# Getting the configuration coupling in H₂ from an imaginary-time plot

**Question:** I have this minimal-basis (STO-3G) plot for H₂. $\Phi_0$ has both electrons in $\sigma_g$, $\Phi_D$ both in $\sigma_u$. Can I extract their coupling $K=\langle\Phi_0|H|\Phi_D\rangle$, although no curve shows it?

**Answer:** Yes, from one slope and one height. Here $A=e^{-T}He^{T}$, with $T$ the exact cluster operator, so $A$ has the eigenvalues of $H$ but isn't symmetric. Each $\theta$ is the expectation value of the evolving, normalized vector, taken with the operator that propagates it.

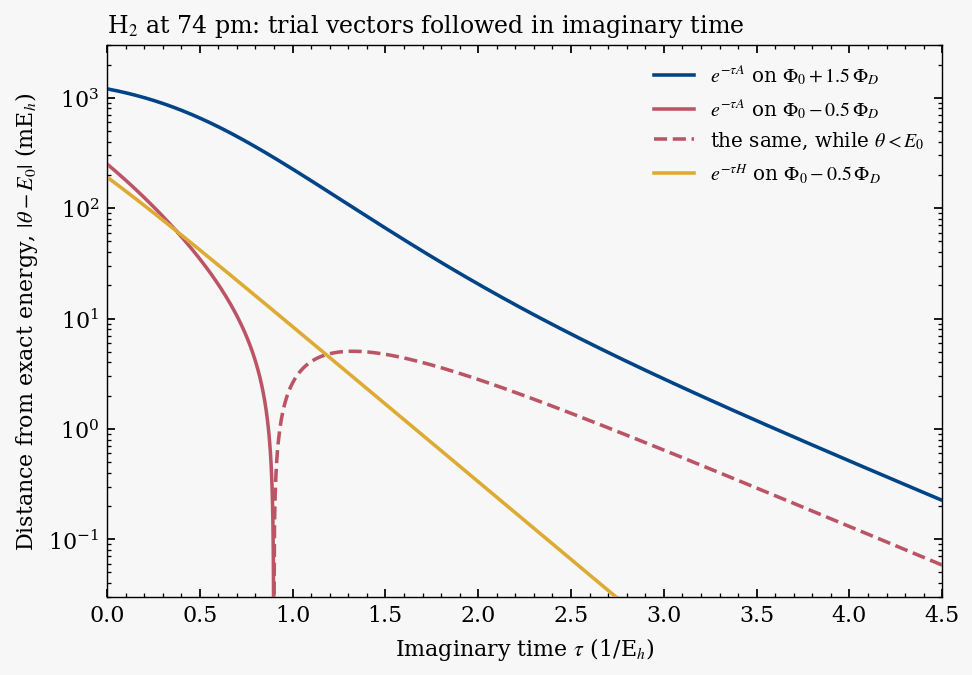

**First the slope.** Under $e^{-\tau H}$, the excited-state admixture shrinks as $e^{-\Delta\tau}$, where $\Delta=E_1-E_0$. The energy error is quadratic in that admixture, so the yellow line falls as $e^{-2\Delta\tau}$. It passes 10 mE$_h$ near $\tau=0.95$ and 0.1 mE$_h$ near $\tau=2.37$:

$$\Delta\approx\frac{\ln 100}{2\times1.42}\approx1.62\ \mathrm{E_h}.$$

**Then the height.** With exact $T$, $\Phi_0$ is itself the ground eigenvector of $A$, and in the basis $(\Phi_0,\Phi_D)$

$$A=\begin{pmatrix}E_0&K\\0&E_1\end{pmatrix}.$$

For a vector $\Phi_0+v\,\Phi_D$ with small $v$, this gives

$$\theta-E_0\approx Kv+\Delta v^2.$$

The linear term lets $\theta$ drop below $E_0$, which is the dashed stretch. As $v$ moves from $-0.5$ towards zero, it must pass the minimum of this parabola, at depth $h=K^2/4\Delta$. On the plot of absolute distance, that minimum appears as the top of the dashed hump. Read its height $h$, convert it to E$_h$, and insert it:

$$K\approx2\sqrt{\Delta h}.$$

You should land near 0.18 E$_h$. The square root is kind to you: a 10% misreading of $h$ shifts $K$ by only about 5%.

**A check on the model:** the late dashed tail should be half as steep as the yellow line, since its error is linear in $v$. Lay a ruler along both.

The recipe relies on there being just two configurations. In a larger basis, the depth of such a dip no longer isolates a single coupling.